# Plan: testing the spring picture of a striped sheet

A single atomic sheet can be built from parallel stripes of two materials, bonded edge to edge. Treating the stripes as springs predicts which material supplies the stretch and which carries the load. The next calculation should test what this picture omits: each stripe also tries to contract at right angles to the pull, and its neighbours may resist.

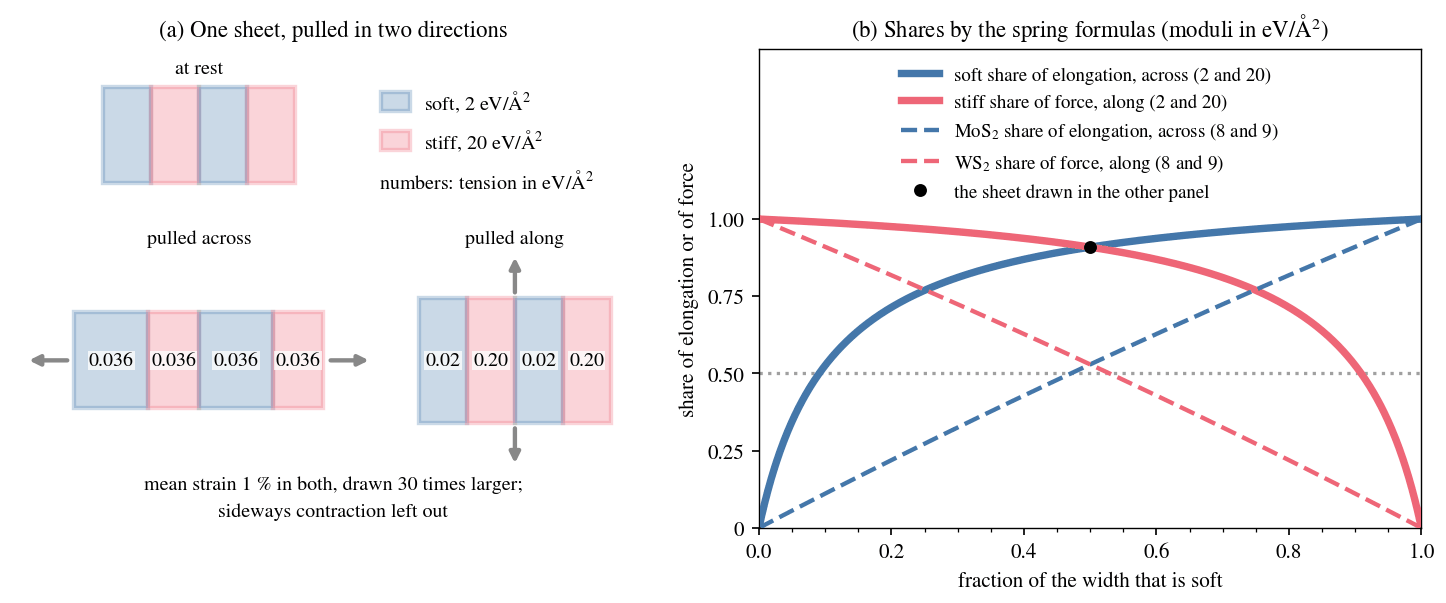

**What the stripes share.** In panel (a), compare the printed tensions. Pulled across, they are all equal, and the blue stripes widen most. Pulled along, all stripes lengthen equally, and the tensions differ. The soft and stiff materials here are a model pair, with a tenfold contrast in modulus.

**A symmetry to test.** In panel (b), the thick curves are mirror images about the half-width line. Swapping the two widths and turning the pull by 90° should therefore leave the dominant share unchanged. The black dot is the special case where one sheet serves for both pulls.

**Where to test it.** A share $p$ responds to a small relative change in the ratio of the two contributions as $p(1-p)$. That is 0.25 on the dotted line but only about 0.08 at the dot. So take the soft width for sheet A from the point where the thick blue curve meets the dotted line, and for sheet B from where the thick salmon curve does.

**Three finite-element runs**, with Poisson ratio $\nu=0.25$ in both materials:

1. Sheet A, pulled across, with stripes much longer than they are wide and pulled edges free to shorten.
2. Sheet B, pulled along, with free side edges and ends that can slide sideways.
3. Sheet A again, pulled across, with stripes cut much shorter than even the soft width.

**Expected result.** In run 1, bonding forces all stripes to contract equally along their length. Far from the ends, the strain of stripe $i$ per unit tension is then

$$\frac{1-\nu^2}{Y_i}+\frac{\nu^2}{\langle Y\rangle},$$

where $Y_i$ is its modulus and $\langle Y\rangle$ the width-averaged modulus. With the width read from the figure, the soft-to-stiff strain ratio drops from 10 to about 9.4, and the soft share of elongation from 50 % to about 48 %. Runs 2 and 3 should stay close to 50 %, because there each stripe can contract almost freely.

**How to decide.** A shift in run 1 alone identifies the blocked contraction. A shift in run 2 or 3 points first to the mesh or the way the load is applied. If run 1 shows no shift, check the lengthwise strain at mid-length: zero throughout points to gripped edges or $\nu$ left at zero, unequal values to short stripes or failed bonds.

**Why the real pair comes second.** The dashed lines, for rough moduli of MoS$_2$ and WS$_2$, are almost straight: each material's share nearly follows its width. At equal widths, the same effect should lower the MoS$_2$ share of elongation only from 52.9 % to 52.6 %. The model pair shows first whether the method can be trusted with so small a shift.